\section*{One bending mode for the outermost resist line}

A long resist line of height $H$ and width $W$ stands between two rinse-filled spaces of widths $S_1<S_2$. For the outermost line of a dense grating, $S_1$ is the space inside the grating and $S_2$ the space outside it. One bending shape with one amplitude is enough to find how far the tip moves.

\subsection*{Premises}

The line is a thin elastic plate with Young's modulus $E$ and Poisson ratio $\nu$. It is clamped at its foot, its slopes are small, and shear deformation is left out. The rinse has surface tension $\gamma$, reaches the top of both side walls, and meets them at the same contact angle $\theta<90^\circ$, measured through the liquid. Gravity is left out. Each meniscus stays clear of the floor. The deflection $u(z)$ at height $z$ is positive toward the narrower space, and all results are of first order in $\gamma$.

\subsection*{Step 1: the load}

\paragraph{Predict.} Which space has the lower liquid pressure?

\paragraph{Answer.} Take a unit length of the meniscus in a space of width $S$. The two walls hold it up with a total force $2\gamma\cos\theta$. The pressure difference between the air, at $P_0$, and the liquid, at $P$, pushes it down with $(P_0-P)S$. Balance gives
\begin{equation}
P_0-P=\frac{2\gamma\cos\theta}{S}.
\end{equation}
The narrower space has the lower pressure, so the net pressure on the line points toward it:
\begin{equation}
p=P_2-P_1=2\gamma\cos\theta\left(\frac1{S_1}-\frac1{S_2}\right).
\end{equation}

The liquid surfaces also pull on the line at its two top edges. Their sideways pulls, $\gamma\sin\theta$ per unit length each, are opposite and cancel. Their downward pulls, $\gamma\cos\theta$ each, are symmetric about the mid-plane and have no net moment on the straight line. Once the line bends, these downward pulls gain a moment proportional to $\gamma u$. The change of $p$ caused by the shifted walls is also proportional to $\gamma u$. Since $u$ is itself proportional to $\gamma$, both effects are of second order and drop out.

\subsection*{Step 2: the stiffness}

The line is long, so the strain along its length is zero. With no stress across its width in the bending law, the vertical stress is $E/(1-\nu^2)$ times the vertical strain. At distance $s$ from the mid-plane that strain is $-s\,u''$. Integrating the moment over the width gives the bending stiffness per unit length of line,
\begin{equation}
D=\int_{-W/2}^{W/2}\frac{E s^2}{1-\nu^2}\,ds=\frac{EW^3}{12(1-\nu^2)}.
\end{equation}

\subsection*{Step 3: one basis function}

Let $\zeta=z/H$ and allow the line a single shape with tip amplitude $q$:
\begin{equation}
u(z)=q\,\phi(\zeta),\qquad \phi(\zeta)=\frac{3\zeta^2-\zeta^3}{2}.
\end{equation}
It satisfies $\phi(0)=\phi'(0)=0$, as the clamp demands, and $\phi(1)=1$. It is the shape of a plate loaded by a force at its tip alone.

\paragraph{Predict.} The pressure is spread over the full height. What fraction of the total force $pH$ does the amplitude $q$ feel?

\paragraph{Answer.} The fraction is the mean of $\phi$, because the work done by the pressure is $pHq\int_0^1\phi\,d\zeta$. The two integrals needed are
\begin{equation}
\int_0^1\phi\,d\zeta=\frac38,\qquad
\int_0^1(\phi'')^2\,d\zeta=\int_0^1 9(1-\zeta)^2\,d\zeta=3.
\end{equation}
The potential energy per unit length of line is therefore
\begin{equation}
V(q)=\frac{3D}{2H^3}\,q^2-\frac38\,pH\,q .
\end{equation}
This is a spring of stiffness $k=3D/H^3$ under the force $3pH/8$. Setting $dV/dq=0$ gives
\begin{equation}
q=\frac{pH^4}{8D}=\frac{3pH^4(1-\nu^2)}{2EW^3}.
\end{equation}

\subsection*{Step 4: comparison with the full plate}

The full plate obeys $D\,u''''=p$, with a clamped foot and with no moment or shear force at the top. Its solution is
\begin{equation}
u(z)=\frac{pH^4}{8D}\,\psi(\zeta),\qquad
\psi(\zeta)=\frac{6\zeta^2-4\zeta^3+\zeta^4}{3}.
\end{equation}
Since $\psi(1)=1$, its tip deflection equals $q$. The one-mode model thus reproduces the general statement at the tip.

\paragraph{Predict.} Would another shape, say $\zeta^2$, do as well?

\paragraph{Answer.} No. For $\zeta^2$ the force is $pH/3$ and the stiffness is $4D/H^3$, so the tip moves by $pH^4/(12D)$, which is $2/3$ of the full result.

The reason for the success of $\phi$ follows from virtual work. For the full solution $u$ and the admissible displacement $\phi$,
\begin{equation}
D\int_0^H u''(z)\,\frac{3(H-z)}{H^3}\,dz=p\int_0^H\phi\,dz .
\end{equation}
Integrating the left side by parts, with $u(0)=u'(0)=0$, turns it into $3D\,u(H)/H^3$. That is $k\,u(H)=3pH/8$, the same equation that fixes $q$.

Below the tip the two shapes differ:
\begin{equation}
\psi-\phi=\frac{\zeta^2(1-\zeta)(3-2\zeta)}{6}>0\qquad(0<\zeta<1).
\end{equation}
The model deflects too little there. At the foot $\phi''(0)=3$ while $\psi''(0)=4$, so the model gives $3/4$ of the clamping moment.

Where along its height does the line's deflection depend on the chosen shape? The plot shows $u$ in units of $pH^4/(8D)$ against $\zeta$ for the full plate, for the one-mode model and for the trial shape $\zeta^2$ with its own amplitude; in these units no parameter remains to be fixed. The one-mode curve runs below the full plate between foot and tip and meets it at the tip, while the $\zeta^2$ curve stays lower still and ends at $2/3$.

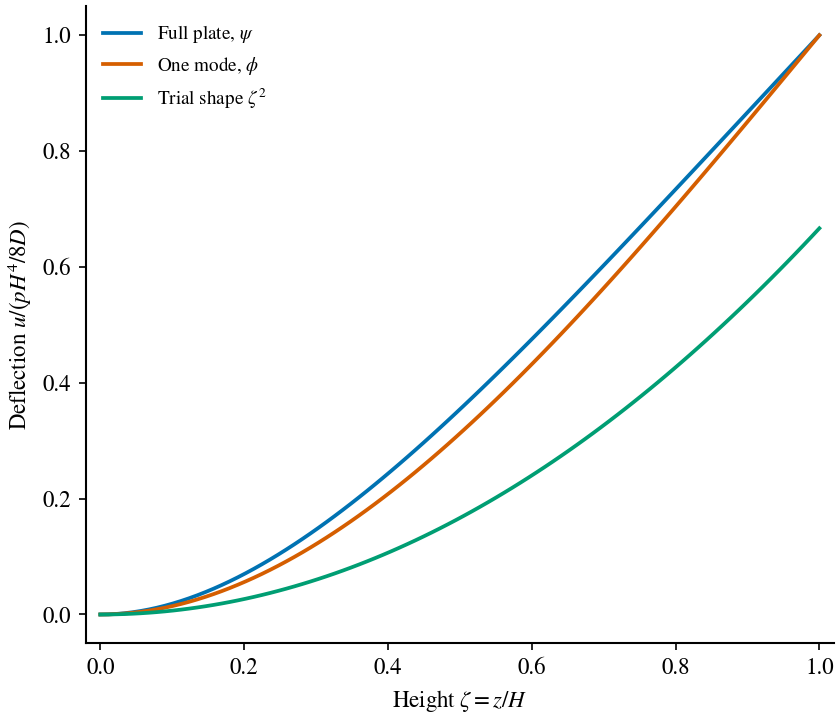

\subsection*{Step 5: numbers}

Take a model polymer line with $W=S_1=$ 100 nm, $H=$ 300 nm and $S_2=$ 400 nm. The assumed parameters are $\gamma=$ 0.07 N/m, $\theta=$ 60 degrees, $E=$ 2 GPa and $\nu=$ 0.35.

\begin{center}
\begin{tabular}{lcc}
Quantity & One mode & Full plate\\
\hline
Net pressure $p$ (MPa) & 0.525 & 0.525\\
Tip deflection (nm) & 2.80 & 2.80\\
Deflection at $z=H/2$ (nm) & 0.875 & 0.991\\
\end{tabular}
\end{center}

In the one-mode model the spring stiffness is 21.1 MPa (force per unit length of line, per unit deflection) and the force is 0.0591 N/m.

Two premises can be checked. The largest slope of the full plate is $4q/(3H)=$ 0.0124, and the tip moves by 0.0280 of the narrower space; both are below $1/20$. The meniscus in a space of width $S$ sags by $S(1-\sin\theta)/(2\cos\theta)$. In the wider space this is 53.6 nm, less than $H$, so the meniscus stays clear of the floor.

\paragraph{Predict.} The outer space is doubled to 800 nm. Does the deflection double?

\paragraph{Answer.} No. At fixed $S_1$ the deflection is proportional to $1-S_1/S_2$, which grows by a factor $7/6$. The tip then moves by 3.27 nm, still toward the narrower space.